# Choosing between a formula and a simulation

A dilute gas enters a tube of length $L$ and radius $R$. Its molecules collide only with the wall, which re-emits them diffusely. The fraction $W$ that reaches the far end has two simple limits, $1-L/(2R)$ for short tubes and $8R/(3L)$ for long ones. It can also be estimated at any length by following $N$ random molecules and counting those that get through. At a given length, each formula has a fixed error, while the simulation has a statistical one that shrinks with $N$.

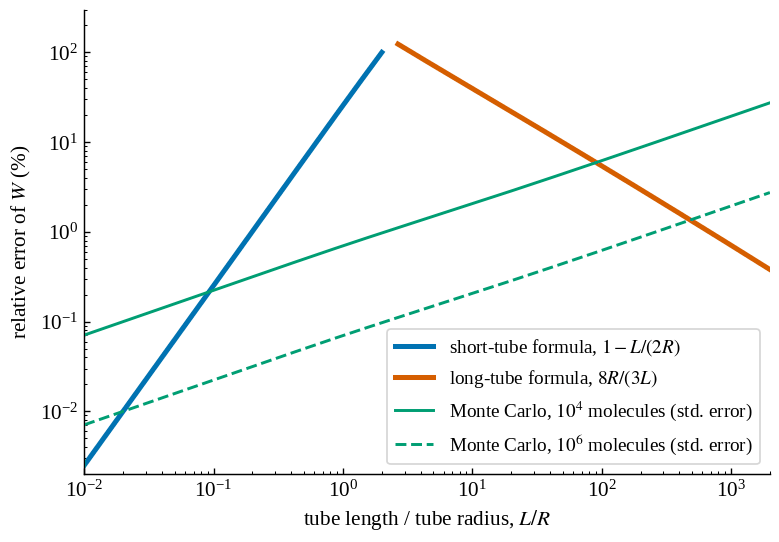

Start with the solid teal line. Between its crossings with blue and orange, $10^4$ molecules beat both formulas; outside them, a formula wins.

How far does this window widen when $N$ grows a hundredfold? The slopes tell us. The simulation's relative standard error is

$$\epsilon=\sqrt{\frac{1-W}{WN}}.$$

In a short tube, $1-W\approx L/(2R)$: few molecules fail. In a long tube, $1/W\approx 3L/(8R)$: few succeed. Both limits give $\epsilon\propto\sqrt{L/N}$, so the teal lines have nearly the same slope at both ends.

The blue error rises as $L^2$. Setting $L^2\propto\sqrt{L/N}$ puts the left crossing at $L\propto N^{-1/3}$. A hundred times more molecules should therefore move it left by a factor of $100^{1/3}\approx4.6$, which the dashed line confirms.

If the orange error fell exactly as $1/L$, the right crossing would move outwards by the same factor. Follow orange from $L/R=100$ to $1000$: it drops by less than a full decade. This shallower slope carries the crossing further, by a factor of slightly more than 5.

The two edges also differ in cost. A molecule makes on average $1+L/R$ flights, so at the left edge it needs little more than one, but at the dashed line's right edge it needs hundreds. Extending the simulation's advantage to longer tubes thus takes both more molecules and more work for each.